Reversal of the isotope effect on ion range

Two isotopes of one element, implanted at equal energy into the same amorphous target, generally have different path lengths. Electronic drag makes the heavier isotope travel farther. Nuclear stopping makes it travel less far whenever (1 − 2m)M₁ < M₂, where m is the power-law index defined below. Both statements follow from the mass dependence of the stopping cross sections.

Premises and conventions

An ion of mass M₁, laboratory energy E and speed v, with E = M₁v²/2, enters a target of atoms of mass M₂ and number density N. The motion is nonrelativistic. The premises are as follows.

1. The target is homogeneous and amorphous, and successive collisions are independent. The ion loses energy continuously at the mean rate −dE/dx = N S(E), where x is measured along the path and S is the stopping cross section. The path length down to rest is therefore

R(E) = ∫₀ᴱ dE′ / [N S(E′)].

R is the length along the trajectory, not the projected depth.

2. The electronic stopping cross section is S_e = κv. The coefficient κ depends on the two elements and is the same for all isotopes of the ion.

3. Nuclear stopping consists of classical elastic two-body collisions with target atoms initially at rest. The interaction is repulsive, V(r) = A r^(−s), with A > 0 and s = 1/m, where 0 < m < 1. The coefficient A is the same for all isotopes of the ion.

4. When both mechanisms act, S = S_n + S_e.

Isotopes are compared at equal E, not at equal v.

Electronic limit

Put v = √(2E/M₁) into premise 2 and set S_n = 0:

R_e = (1/(Nκ)) √(M₁/2) ∫₀ᴱ E′^(−1/2) dE′ = √(2M₁E) / (Nκ).

Hence R_e ∝ M₁^(1/2). The numerator is the initial momentum M₁v. At equal energy the heavier isotope is slower, meets a weaker drag force and travels farther.

Energy transfer in a nuclear collision

The centre of mass moves at V_c = M₁v/(M₁ + M₂). In the centre-of-mass frame the target atom has speed V_c before and after the elastic collision, and its velocity turns through the scattering angle θ. Its final laboratory velocity is the difference of two vectors of length V_c at angle θ, so its magnitude is 2V_c sin(θ/2). The energy transferred is

T = (M₂/2)(2V_c)² sin²(θ/2) = γE sin²(θ/2), with γ = 4M₁M₂/(M₁ + M₂)².

The energy of relative motion contains the reduced mass M₁M₂/(M₁ + M₂), which gives

E_c = E M₂/(M₁ + M₂).

Scaling of the scattering angle

Let b be the impact parameter. Conservation of energy and angular momentum gives

θ = π − 2 ∫ b dr / {r² √[1 − b²/r² − V(r)/E_c]},

with r running from the turning point to infinity. Define the length ρ = (A/E_c)^m and the dimensionless variables w = ρ/r and β = b/ρ. Since sm = 1, V/E_c = (ρ/r)^s = w^s. Also dr/r² = −dw/ρ, so that

θ = π − 2β ∫₀^(w₀) dw / √(1 − β²w² − w^s),

where w₀ is the positive zero of the radicand. For given s the angle depends on β alone: masses and energy enter through ρ.

Nuclear stopping cross section

Averaging the transfer over impact parameters gives

S_n = ∫₀^∞ T 2πb db = γE ρ² G_m,

G_m = 2π ∫₀^∞ β sin²(θ/2) dβ.

The number G_m is finite. At small β the integrand is bounded by β. At large β the deflection is the transverse impulse on a straight path divided by the relative momentum, which gives

θ ≈ (s/2) β^(−s) ∫ (1 + y²)^(−1−s/2) dy, with y from −∞ to ∞.

The integrand of G_m then falls as β^(1−2s), which is integrable at infinity because s > 1.

The case m = 1/2 can be written out. With s = 2 the orbit integral is elementary and yields

θ = π − πβ/√(1 + β²) = π/[1 + β² + β√(1 + β²)],

G_(1/2) = 2π ∫₀^∞ β sin²{π/[2(1 + β² + β√(1 + β²))]} dβ = 2.498.

For general m, insert γ and ρ² = [A(M₁ + M₂)/(M₂E)]^(2m):

S_n = 4G_m A^(2m) M₂^(1−2m) · M₁(M₁ + M₂)^(2m−2) · E^(1−2m).

The factor M₁(M₁ + M₂)^(2m−2) carries the whole dependence on the ion isotope, since G_m and A are common to all isotopes.

Nuclear limit

Set S_e = 0. The energy integral is ∫₀ᴱ E′^(2m−1) dE′ = E^(2m)/(2m), which converges because m > 0. Therefore

R_n = E^(2m) (M₁ + M₂)^(2−2m) / [8m N G_m A^(2m) M₂^(1−2m) M₁],

and at equal energy

R_n ∝ (M₁ + M₂)^(2−2m) / M₁.

To find the direction of the isotope effect, take the logarithmic derivative at fixed E:

∂ln R_n/∂ln M₁ = (2 − 2m)M₁/(M₁ + M₂) − 1 = −q,

q = [M₂ − (1 − 2m)M₁] / (M₁ + M₂).

For m ≥ 1/2 the numerator of q is positive for every M₁, so the heavier isotope travels less far. For m < 1/2 the path length has a minimum at M₁ = M₂/(1 − 2m). Below that mass the heavier isotope travels less far; above it, the heavier isotope travels farther. Thus m ≥ 1/2 is sufficient for the reversed order, and the necessary and sufficient local condition is (1 − 2m)M₁ < M₂.

For m = 1/2 the law becomes R_n ∝ 1 + M₂/M₁, which decreases with M₁ for any target mass.

Passage from one limit to the other

Now let both mechanisms act. At fixed energy,

M₁ ∂S_n/∂M₁ = qS_n and M₁ ∂S_e/∂M₁ = −S_e/2.

Take 1/4 < m < 1 and q > 0. Differentiation under the path integral gives

M₁ ∂R/∂M₁ = (1/N) ∫₀ᴱ (S_e/2 − qS_n)/(S_n + S_e)² dE′.

This step is allowed because the magnitude of the integrand is at most (1/2 + q)/S_e, which varies as E′^(−1/2) and is integrable at zero, with a bound that holds uniformly for M₁ in a small interval.

The ratio S_e/S_n is proportional to E′^(2m−1/2) and increases from zero without limit. The integrand is therefore negative at low energy and changes sign once, where S_e = 2qS_n. At high energy it approaches 1/(2S_e) ∝ E′^(−1/2), whose integral diverges. It follows that ∂R/∂M₁ is negative at low initial energy, passes through zero at one energy, and is positive above it. This zero is the reversal of the isotope effect.

For m = 1/2, S_n does not depend on energy and the integrals close. Let X = S_e/S_n at the initial energy E, and let u be the same ratio at E′. Since u ∝ √E′, E′ = Eu²/X² and dE′ = 2Eu du/X². Then

R = [2E/(N S_n X²)] ∫₀ˣ u du/(1 + u), with upper limit x = X,

R = [2E/(N S_n X²)] [X − ln(1 + X)].

The same substitution in the derivative gives

M₁ ∂R/∂M₁ = [2E/(N S_n X²)] J(X),

J(X) = X/2 − (1 + q) ln(1 + X) + (1/2 + q) X/(1 + X), with q = M₂/(M₁ + M₂).

The reversal lies at the positive root of J(X) = 0. Its position in X depends on the mass ratio alone.

Numerical illustration: two germanium isotopes in amorphous silicon

Consider Ge-70 and Ge-76 ions at 20 keV. Their masses are taken as 70 amu and 76 amu, and the target mass as 28 amu. In the two limits the ratio of path lengths, heavy isotope to light isotope, is

electronic stopping: (M_heavy/M_light)^(1/2) = 1.042;

nuclear stopping, m = 1/2: 0.9774;

nuclear stopping, m = 1/3: 0.9970.

The energy and all common coefficients cancel in these ratios. The value for m = 1/3 is also below one, as the local condition requires: both ion masses lie below the minimum at 3M₂ = 84 amu.

Lengths require stopping strengths. Take a model with m = 1/2 and, for the light isotope at the initial energy, an assumed nuclear loss N S_n = 1 keV/nm and an assumed electronic loss N S_e = 0.1 keV/nm. The mass laws above supply the corresponding losses for the heavy isotope. The model path lengths are

nuclear stopping alone: 20.00 nm (light), 19.55 nm (heavy);

electronic stopping alone: 400.0 nm (light), 416.8 nm (heavy);

both together: 18.76 nm (light), 18.41 nm (heavy).

With both mechanisms the heavy isotope's path is shorter by 1.9 %. This agrees with the reversal criterion: for the light isotope's mass, J vanishes at X = 0.968, whereas the model has X = 0.10, on the nuclear side of the reversal.

The ratio of path lengths, heavy isotope to light isotope, rises from the nuclear limit to the electronic limit as X grows, and passes through one at X = 0.97. It is plotted for m = 1/2 and the two germanium isotopes in silicon at equal energy, with X taken for the light isotope at the initial energy.

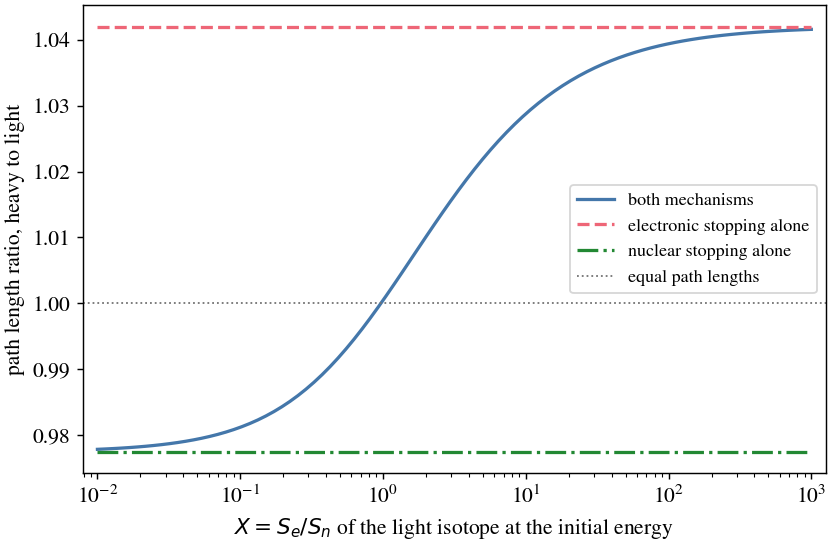

